# Margin comments: when a blister cover breaks instead of widening

**Premises.** A silicon dioxide cap of 200 nm bonded to a silicon layer of 300 nm is modelled as one uniform, isotropic plate, $h=$ 500 nm. Assumed effective values are $E=$ 100 GPa, $\nu=$ 0.2, strength $s_f=$ 1 GPa and separation energy $G_c=$ 1 J/m² of crack area. The plate is free of prestress and clamped at radius $a\gg h$ to a rigid substrate. Gas pressure $p$ rises at fixed $a$ until the plate breaks or the crack advances. Let $E'=E/(1-\nu^2)$ and $D=E'h^3/12$.

**Where does the edge stress come from?** For small deflection, $w=p(a^2-r^2)^2/(64D)$. The edge moment is $M=Dw''(a)=pa^2/8$, with tension on the cavity face, which is silicon. The blister volume is $V=\pi pa^6/(192D)$, so

$$G=\frac{1}{2\pi a}\frac{\partial}{\partial a}\left(\frac{pV}{2}\right)_p=\frac{p^2a^4}{128D}=\frac{M^2}{2D}.$$

Setting $G=G_c$ in $\sigma=6M/h^2$ gives

$$\sigma_c=\sqrt{\frac{6E'G_c}{h}},\qquad h_0=\frac{6E'G_c}{s_f^2}.$$

The cover breaks first if $h<h_0$. Here $\sigma_c=$ 1.12 GPa and $h_0=$ 625 nm, so this model cover breaks first.

**What do dimensions alone fix?** They give $\sigma_c/E'=f(G_c/E'h,\,a/h,\,\nu)$. Linearity ($\sigma\propto p$, $G\propto p^2$) fixes the square root in $G_c$. The edge relation $G=M^2/2D$ removes $a/h$.

**Which way does each parameter push?** Breaking needs $p_f=4h^2s_f/(3a^2)$; widening needs $p_c=4h^2\sigma_c/(3a^2)$. Hence

$$\frac{p_f}{p_c}=s_f\sqrt{\frac{h}{6E'G_c}}=\sqrt{\frac{h}{h_0}}.$$

| Parameter | Small | Large | Ratio near crossover, parameter times $1+\epsilon$ |
|---|---|---|---|
| $h$ | breaks | widens | $1+\epsilon/2$ |
| $s_f$ | breaks | widens | $1+\epsilon$ |
| $E$ or $G_c$ | widens | breaks | $1-\epsilon/2$ |

Here the ratio is 0.894, and the crossover in $G_c$ lies at 0.800 J/m². For Poisson's ratio, $h_0\propto1+\nu^2$ near 0 and $h_0\propto\frac43[1-\frac43(\frac12-\nu)]$ near $\frac12$.

**When does the radius return?** Deflection stretches the plate. With radial force $N$ per length, in-plane equilibrium and compatibility give $N_\theta=(rN)'$ and $r(N+N_\theta)'=-Ehw'^2/2$. Multiplying the latter by $r$, integrating, and using $N_\theta=\nu N$ at the edge,

$$N(a)=\frac{Eh}{2(1-\nu)a^2}\int_0^a r\,w'^2dr=\frac{Ehw_0^2}{3(1-\nu)a^2},$$

where $w_0=w(0)$. The added stress $N/h$ is $(1+\nu)w_0/(12h)$ times the bending stress. At $h=h_0$, $w_0=h$ when $a=a_w=2h_0\sqrt{E'/s_f}$. To first order,

$$h_c=h_0\left[1+\frac{1+\nu}{6}\frac{a^2}{a_w^2}\right],\qquad h_0\ll a\ll a_w.$$

Here $a_w=$ 12.8 µm; a radius of 5 µm gives $h_c=$ 644 nm.

**Can stretching raise the limit indefinitely?** No. The energy released at the clamped edge is $G=M^2/2D+N^2/2E'h$. Writing the two terms as $G\cos^2\varphi$ and $G\sin^2\varphi$,

$$\sigma=\frac{6M}{h^2}+\frac Nh=\sqrt{\frac{8E'G}{h}}\cos\left(\varphi-\frac{\pi}{6}\right).$$

So $h>\frac43h_0$ prevents edge breakage before widening at any radius within this plate theory.

**What is the large-radius limit?** For $a\gg a_w$ the interior is a membrane, $Nw'=-pr/2$. With $\rho=r/a$, $N=Ks(\rho)$ and $K^3=Ehp^2a^2/64$,

$$\rho(2s+\rho s')'=-\frac{8\rho^2}{s^2},\qquad s'(1)+(1-\nu)s(1)=0,$$

with $s$ regular at $\rho=0$. A bending layer of width $\ell=\sqrt{D/N}$ turns the membrane's edge slope $\theta=pa/2N$ to zero, giving $M=\theta\sqrt{ND}$. Therefore

$$\tan^2\varphi_\infty=\frac{(1-\nu^2)s(1)^3}{16},\qquad h_\infty=\frac43h_0\cos^2\left(\varphi_\infty-\frac\pi6\right).$$

The layer occupies a fraction $\ell/a$ of the radius, so corrections start at that order. Solving by power series gives $h_\infty=$ 804 nm: the radius drops out again, with a larger prefactor.

Both curves fall through the strength $s_f=$ 1 GPa as the plate thickens, the small-radius one at 625 nm and the large-radius one at 804 nm. They give the edge stress at which the crack would advance, plotted against $h$ with $E=$ 100 GPa, $\nu=$ 0.2 and $G_c=$ 1 J/m² held fixed. Where a curve lies above $s_f$ the cover breaks first, as the model cover of 500 nm does in both limits.

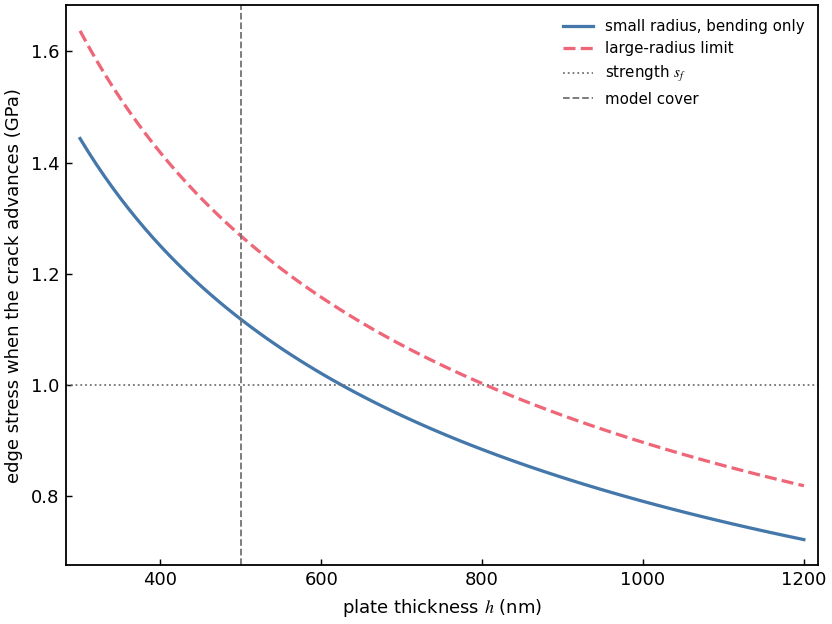

